# Critical nucleus and nucleation barrier in a cooling acid exhaust

## Problem

Air leaves a heated wet bench carrying sulfuric acid vapor and cools in the exhaust duct. The mist is modeled as droplets of a single condensable acid species in an inert carrier gas. The carrier does not dissolve in the liquid, and water uptake is excluded from the model.

**(a)** Find the critical radius $r^*$ and the barrier $W^*$ for a droplet that forms in the gas, away from walls and particles, by maximizing a free energy.

**(b)** Obtain both quantities again from a balance of forces and the work of a pump.

**(c)** State what each route assumes.

**(d)** Express the results through the cooling of the gas and evaluate them at two temperatures.

## Conventions

The temperature $T$ and the total gas pressure $P$ are held fixed while a droplet forms. The liquid has molecular volume $v$ and surface tension $\gamma$. The droplet is a sphere of radius $r$, held at a given place, so its translational motion is not part of the barrier.

Let $p$ be the partial pressure of the acid vapor, and let $p_e$ be the partial pressure in equilibrium with a flat liquid surface at the same $T$ and $P$. The supersaturation is $S=p/p_e$, with $S>1$.

For an ideal vapor, the chemical potential per molecule depends on partial pressure as $kT\ln p$. At $p=p_e$ it equals the chemical potential $\mu_l(P)$ of the liquid under pressure $P$. Therefore

$$
\Delta\mu\equiv\mu_v-\mu_l(P)=kT\ln S>0 .
$$

This is the free energy released per molecule when vapor becomes bulk liquid under pressure $P$. The gas is taken to be so large that forming one droplet leaves $p$ unchanged.

The barrier $W^*$ is the Gibbs free energy needed to form the critical droplet. At fixed $T$ and $P$, it equals the reversible work supplied in addition to the expansion work exchanged with the surroundings at pressure $P$.

## (a) First derivation: maximum of the free energy

**Step 1: free energy of a droplet.** A droplet of $n$ molecules has volume $nv=4\pi r^3/3$ and area $4\pi r^2$. Let $f_l$ be the Helmholtz free energy per molecule of the bulk liquid. Since the liquid is incompressible, $f_l$ does not depend on pressure at fixed temperature. The droplet, including the term $PV$ for the surroundings, contributes

$$
n f_l+Pnv+4\pi r^2\gamma=n\mu_l(P)+4\pi r^2\gamma .
$$

Removing the same $n$ molecules from the vapor contributes $-n\mu_v$. The free energy of formation is thus

$$
W(r)=-n\,\Delta\mu+4\pi r^2\gamma
=4\pi\gamma r^2-\frac{4\pi\Delta\mu}{3v}\,r^3 .
$$

The area term is positive and the volume term is negative.

**Step 2: stationary radius.** Differentiation gives

$$
\frac{dW}{dr}=8\pi\gamma r-\frac{4\pi\Delta\mu}{v}r^2
=4\pi r\left(2\gamma-\frac{\Delta\mu}{v}r\right).
$$

The nonzero root is

$$
r^*=\frac{2\gamma v}{\Delta\mu}=\frac{2\gamma v}{kT\ln S}.
$$

The second derivative is $8\pi\gamma-8\pi\Delta\mu\,r/v$. At $r^*$ it equals $-8\pi\gamma$, which is negative. The stationary point is therefore a maximum: a slightly smaller droplet lowers its free energy by shrinking, and a slightly larger one lowers it by growing.

**Step 3: height of the maximum.** The definition of $r^*$ gives $\Delta\mu/v=2\gamma/r^*$. Substitution into $W(r^*)$ yields

$$
W^*=4\pi\gamma r^{*2}-\frac{8\pi}{3}\gamma r^{*2}
=\frac{4\pi}{3}\gamma r^{*2}.
$$

Inserting the critical radius gives

$$
W^*=\frac{16\pi\gamma^3v^2}{3(\Delta\mu)^2}
=\frac{16\pi\gamma^3v^2}{3(kT\ln S)^2}.
$$

The barrier is one third of the surface free energy $4\pi\gamma r^{*2}$, because the volume term cancels the other two thirds.

**Step 4: check with the molecule number as coordinate.** The area of the droplet is $(36\pi)^{1/3}v^{2/3}n^{2/3}$. With $\theta=(36\pi)^{1/3}\gamma v^{2/3}$, the free energy becomes

$$
W(n)=-n\Delta\mu+\theta n^{2/3}.
$$

Setting $dW/dn=0$ gives $n^{*1/3}=2\theta/(3\Delta\mu)$, and hence

$$
n^*=\frac{8\theta^3}{27(\Delta\mu)^3}
=\frac{32\pi\gamma^3v^2}{3(\Delta\mu)^3},\qquad
W^*=\frac{4\theta^3}{27(\Delta\mu)^2}.
$$

Since $\theta^3=36\pi\gamma^3v^2$, this is the same barrier. The two expressions also give $W^*=n^*\Delta\mu/2$.

## (b) Second derivation: force balance and pump work

This route finds the critical droplet from equality of pressure forces and chemical potentials. It then builds the droplet by a reversible mechanical process. The function $W(r)$ of part (a) and its maximum are not used.

**Step 1: pressure inside a droplet.** Cut a droplet of radius $r$ through its center and consider one half. Let the liquid pressure exceed the gas pressure by $\Delta p$. The component of the excess pressure force normal to the cut, summed over the hemisphere, is

$$
\int_0^{\pi/2}\Delta p\cos\vartheta\;2\pi r^2\sin\vartheta\,d\vartheta
=\pi r^2\Delta p .
$$

Surface tension pulls along the rim with force $2\pi r\gamma$. Balance of the two forces gives

$$
\Delta p=\frac{2\gamma}{r}.
$$

**Step 2: equilibrium with the vapor.** At fixed temperature, the chemical potential of the liquid changes with pressure as $d\mu_l=v\,dp_l$. For an incompressible liquid,

$$
\mu_l(P+\Delta p)=\mu_l(P)+v\Delta p .
$$

A droplet exchanges molecules with the vapor without net transfer when this equals $\mu_v=\mu_l(P)+kT\ln S$. The required excess pressure is

$$
\Delta p^*=\frac{kT\ln S}{v}.
$$

Equating this to $2\gamma/r^*$ gives

$$
r^*=\frac{2\gamma v}{kT\ln S}.
$$

A larger droplet has a lower internal pressure, so its liquid has a lower chemical potential than the vapor and it gains molecules. A smaller droplet loses them. The equilibrium is unstable, as required of a critical nucleus.

**Step 3: a reversible way to build the droplet.** Place a rigid vessel of the same liquid in contact with the gas through a membrane that passes acid molecules and blocks the carrier. Equilibrium across the membrane requires the liquid in the vessel to have pressure

$$
p_L=P+\Delta p^* .
$$

A pump draws liquid from this vessel and delivers it through a thin tube to a growing droplet in the gas. During filling, an ideal barrier at the droplet surface prevents exchange with the vapor and leaves the tension $\gamma$ unchanged. The tube cross section is taken to zero. All steps proceed slowly at temperature $T$.

As liquid leaves the vessel, acid molecules enter through the membrane at equal chemical potential. The vessel therefore keeps its volume, pressure and content. Over the whole process, the net change is that vapor molecules have become a droplet.

**Step 4: work of the pump.** When the droplet has radius $r'$, the pump must deliver liquid at pressure $P+2\gamma/r'$. It receives liquid at pressure $P+\Delta p^*$. For a transferred volume $dV=4\pi r'^2dr'$, the shaft work is the pressure difference times the volume:

$$
dW=\left(\frac{2\gamma}{r'}-\Delta p^*\right)4\pi r'^2\,dr' .
$$

For $r'<r^*$ the bracket is positive, so the pump must supply work. At $r'=r^*$ the pressure difference vanishes. The tube and the surface barrier can then be removed without further work, because the droplet is in equilibrium with the vapor.

**Step 5: integration.** The total work is

$$
W^*=\int_0^{r^*}\left(\frac{2\gamma}{r'}-\Delta p^*\right)4\pi r'^2\,dr'
=4\pi\gamma r^{*2}-\frac{4\pi}{3}\Delta p^*r^{*3}.
$$

With $\Delta p^*=2\gamma/r^*$, this becomes

$$
W^*=\frac{4\pi}{3}\gamma r^{*2}
=\frac{16\pi\gamma^3v^2}{3(kT\ln S)^2}.
$$

The work is reversible, it is done at fixed $T$ and $P$, and it excludes the expansion work against the surroundings. It is therefore the Gibbs free energy defined as the barrier, and it agrees with part (a).

## (c) What each route assumes

**Premises shared by both routes**

- The vapor is ideal, and its partial pressure stays fixed while the droplet forms.
- The liquid is incompressible, contains one species and has the bulk chemical potential at its own pressure.
- The droplet is a sphere with a sharp surface. Its tension equals the value $\gamma$ of a flat surface.
- The droplet is at the gas temperature and at a fixed place. No wall, foreign particle or electric charge takes part.

**Premises of the first route**

- A free energy can be assigned to droplets that are not in equilibrium with the vapor, with the radius as the one free coordinate.
- The surface contributes $\gamma$ times its area.
- Setting the derivative to zero in the form shown requires that $\gamma$ does not vary with radius at $r^*$.

**Premises of the second route**

- Mechanical equilibrium holds across the curved surface at each stage of filling.
- The membrane, pump, tube and surface barrier are ideal and work reversibly.
- The same $\gamma$ applies along the whole filling path from zero radius to $r^*$, because the work integral runs over that path.

The first route takes the surface contribution as an energy per area. The second takes it as a force per length. For constant $\gamma$ the two descriptions agree, since enlarging a sphere against the pressure $2\gamma/r$ costs $(2\gamma/r)\,4\pi r^2dr=\gamma\,d(4\pi r^2)$.

## (d) Cooling of the exhaust

**Supersaturation.** Suppose that the gas is saturated at temperature $T_0$ and then cools to $T$ at constant total pressure. No acid condenses before nucleation, so the mole fraction and partial pressure of the vapor remain constant. Hence $S=p_e(T_0)/p_e(T)$.

Let $L$ be the enthalpy of vaporization per molecule, taken as independent of temperature. Along the equilibrium line $\mu_v(T,p_e)=\mu_l(T,P)$. Dividing by $T$, differentiating at fixed $P$ and using $\partial(\mu/T)/\partial T=-h/T^2$, where $h$ is the enthalpy per molecule, gives

$$
\frac{d\ln p_e}{dT}=\frac{L}{kT^2}.
$$

Integration from $T$ to $T_0$ yields

$$
\ln S=\frac{L}{k}\left(\frac1T-\frac1{T_0}\right),\qquad
kT\ln S=L\,\frac{T_0-T}{T_0}.
$$

The critical radius and barrier become

$$
r^*=\frac{2\gamma vT_0}{L(T_0-T)},\qquad
W^*=\frac{16\pi\gamma^3v^2T_0^2}{3L^2(T_0-T)^2}.
$$

At constant $\gamma$, $v$ and $L$, doubling the cooling $T_0-T$ halves the critical radius and divides the barrier by four.

**Numbers.** The model uses an assumed surface tension of 0.05 N/m, an assumed molecular volume of 0.09 nm³ and an assumed enthalpy of vaporization of 0.7 eV per molecule. The gas is saturated at 360 K. The results below belong to this model.

| Quantity | Cooled to 340 K | Cooled to 320 K |
|---|---:|---:|
| Cooling $T_0-T$ in K | 20 | 40 |
| Supersaturation $S$ | 3.77 | 16.8 |
| Critical radius $r^*$ in nm | 1.44 | 0.722 |
| Molecules in the nucleus $n^*$ | 140 | 17.5 |
| Barrier $W^*$ in eV | 2.73 | 0.682 |
| Barrier $W^*/(kT)$ | 93.1 | 24.7 |

The second column has twice the cooling of the first. Its radius is half as large and its barrier in eV is one quarter as large. The ratio of the values $W^*/(kT)$ differs from four because $kT$ also changes.

Compared with cooling to 340 K, cooling to 320 K gives a free energy curve $W(r)$ with a lower maximum at a smaller radius. Both curves are drawn for saturation at $T_0=$ 360 K and the same model values of $\gamma$, $v$ and $L$, and the vertical lines mark $r^*$. Droplets with radii between the two lines lower their free energy by shrinking at the higher temperature and by growing at the lower one.

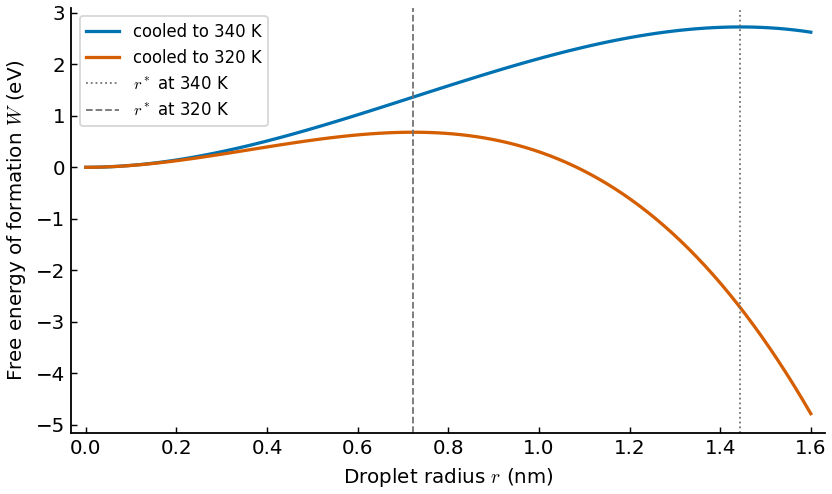

**Sensitivity to surface tension.** Let $\gamma$ be 10 percent lower at 320 K, with $S$ and $v$ unchanged. Since $W^*\propto\gamma^3$, the barrier is multiplied by 0.729. The Boltzmann factor $\exp[-W^*/(kT)]$ is then multiplied by

$$
\exp\left\{\frac{W^*}{kT}\left[1-\left(\frac{\gamma'}{\gamma}\right)^3\right]\right\},
$$

where $\gamma'$ is the lowered tension and $W^*$ is the original barrier. For the model values this factor is 813.

**Final result**

$$
\boxed{r^*=\frac{2\gamma v}{kT\ln S},\qquad
W^*=\frac{16\pi\gamma^3v^2}{3(kT\ln S)^2}}
$$